# Predicting the depletion charge under acceptor freeze-out

Model the body of an aluminium-doped 4H-SiC MOSFET as semi-infinite, uniformly doped, uncompensated and in equilibrium, with Boltzmann holes and no conduction electrons. Take temperature $T$ = 150 K, acceptor density $N_A$ = 10¹⁶ cm⁻³ and surface potential $\psi_s$ = 2 V.

The potential $\psi(x)$ at depth $x$ vanishes in the neutral bulk and is positive for downward band bending. $E_A$, $E_V$ and $E_F$ are the bulk acceptor level, valence-band edge and Fermi level. With elementary charge $q$, write $\phi_t=kT/q$, $u=\psi/\phi_t$ and $u_s=\psi_s/\phi_t$.

Assume permittivity $\varepsilon$ = 10 $\varepsilon_0$, acceptor depth $E_b=E_A-E_V$ = 200 meV, degeneracy $g_A$ = 4, and a valence-band effective density of states $N_V$ = 10¹⁹ cm⁻³ at 150 K, scaling as $T^{3/2}$. All results belong to this model.

**Question.** How does the depletion charge respond to cooling, a deeper acceptor and heavier doping?

## The baseline

Define $a=g_Ae^{(E_A-E_F)/kT}$. Bulk neutrality, $N_Ve^{-(E_F-E_V)/kT}=N_A/(1+a)$, gives

$$a(1+a)=\frac{g_AN_A}{N_V}e^{E_b/kT}.\tag{1}$$

The ionized fraction $1/(1+a)$ is 0.69 %. With the compiled band gap of 3.26 eV (Deguchi 2016), assumed temperature-independent, the surface conduction-band edge lies 86 $kT$ above $E_F$, consistent with omitting electrons.

**Pause and predict:** does the depletion charge shrink as much as the ionized fraction?

Band bending lowers the acceptor level by $q\psi$, so most acceptors are ionized once $u>\ln a$. Poisson's equation reads

$$\varepsilon\psi''=qN_A\left[\frac{1}{1+ae^{-u}}-\frac{e^{-u}}{1+a}\right].$$

Multiply by $\psi'$ and integrate from the field-free bulk to the surface. By Gauss's law the charge per area has magnitude $Q=\varepsilon|\psi'(0)|$, so

$$Q^2=2\varepsilon qN_A\left[\psi_s-\delta-\phi_t\frac{1-e^{-u_s}}{1+a}\right],\qquad \delta=\phi_t\ln\frac{1+a}{1+ae^{-u_s}}.$$

The last term in the bracket, from free holes, is 0.089 mV. Dropping it leaves

$$Q_{\rm dep}=\sqrt{2\varepsilon qN_AB},\qquad B=\psi_s-\delta.\tag{2}$$

Here $\delta$ = 64.4 mV and $Q_{\rm dep}/q$ = 4.63 × 10¹¹ cm⁻², which is 1.6 % below the value for $\delta=0$. The charge shrinks far less than the ionized fraction.

For $a\gg1$ and $ae^{-u_s}\ll1$, the definition of $a$ and (1) give

$$\delta\approx\frac{E_A-E_F}{q}+\phi_t\ln g_A\approx\frac{E_b}{2q}-\frac{\phi_t}{2}\ln\frac{N_V}{g_AN_A}.\tag{3}$$

To first order in a change $\Delta B$, (2) gives

$$\frac{Q_{\rm dep}^{\rm new}}{Q_{\rm dep}}\approx\sqrt{\frac{N_A^{\rm new}}{N_A}}\left(1+\frac{\Delta B}{2B}\right).\tag{4}$$

## Four changes

Start each from the baseline, holding $\psi_s$ fixed in the first three.

**1. Cool to 75 K. Predict the sign.**

Since $N_V>g_AN_A$ at both temperatures, the subtracted term in (3) is positive and shrinks. Thus $\delta$ rises and the charge falls.

**2. Deepen the acceptor to an assumed 250 meV. How much of the increase reaches $q\delta$?**

Half, by (3), so the charge falls.

**3. Double $N_A$. Does the charge grow by $\sqrt2$?**

By slightly less, because $\delta$ rises by $(\phi_t/2)\ln2$.

**4. Cool to 75 K, holding the surface Fermi-level position $\zeta=\psi_s+(E_F-E_V)/q$ fixed. Does the first sign survive?**

No. The first form of (3) gives $B\approx\zeta-E_b/q-\phi_t\ln g_A$. The bulk Fermi level cancels, and cooling raises the charge.

## Check by calculation

Predictions use (3) and (4); calculated values use (1) and (2).

| Change | $\Delta B$ predicted (mV) | $\Delta B$ calculated (mV) | Charge change predicted (%) | Charge change calculated (%) |
|---|---|---|---|---|
| 1. Cooling, fixed $\psi_s$ | −21.2 | −21.2 | −0.548 | −0.548 |
| 2. Deeper acceptor | −25 | −25.0 | −0.646 | −0.647 |
| 3. Doubled doping | −4.48 | −4.47 | +41.3 | +41.3 |
| 4. Cooling, fixed $\zeta$ | +8.96 | +9.05 | +0.231 | +0.233 |

Cooling divides the bulk hole density by 3800, yet moves the depletion charge by less than one percent, with a sign set by what is held fixed.

Do the opposite signs persist at other temperatures? The plot shows $Q_{\rm dep}$ against temperature, relative to its value at 150 K, for $N_A$ = 10¹⁶ cm⁻³ and $E_b$ = 200 meV, with either $\psi_s$ or $\zeta$ held at its baseline value. Across this range cooling lowers the charge at fixed $\psi_s$ and raises it at fixed $\zeta$, and the predictions from (3) and (4) follow the calculated curves closely, departing slightly at the warm end, where $a\gg1$ holds less well.

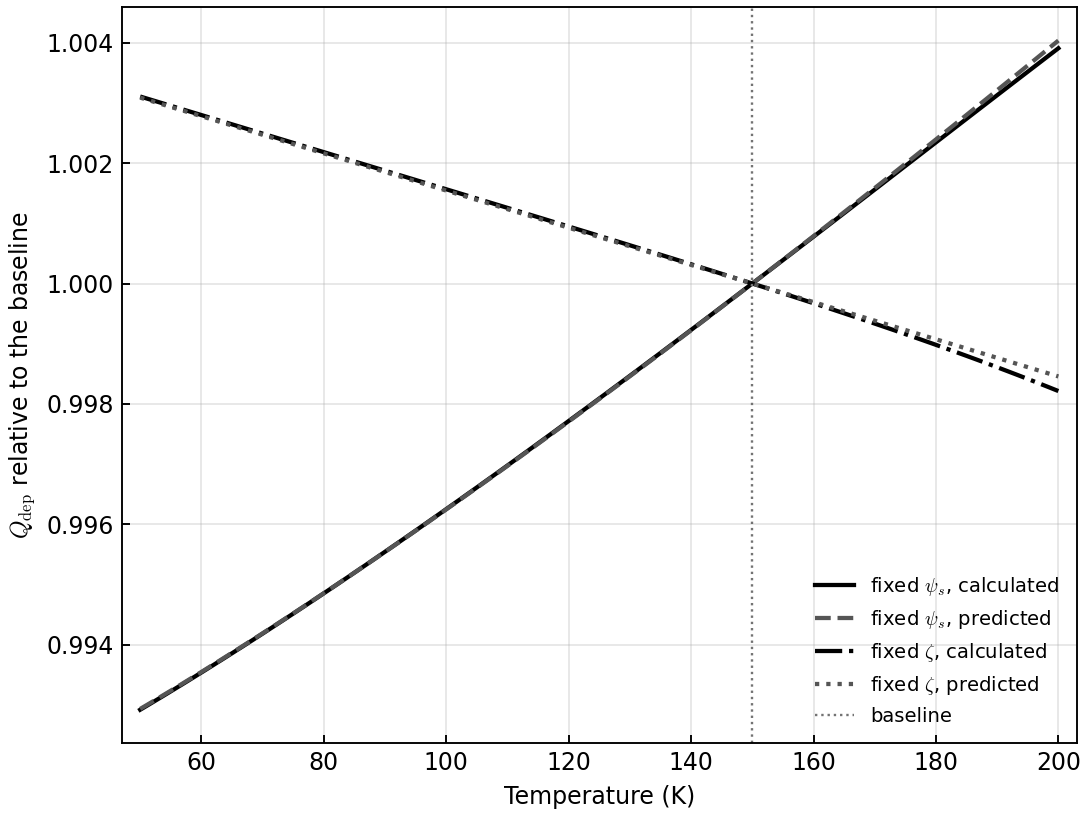

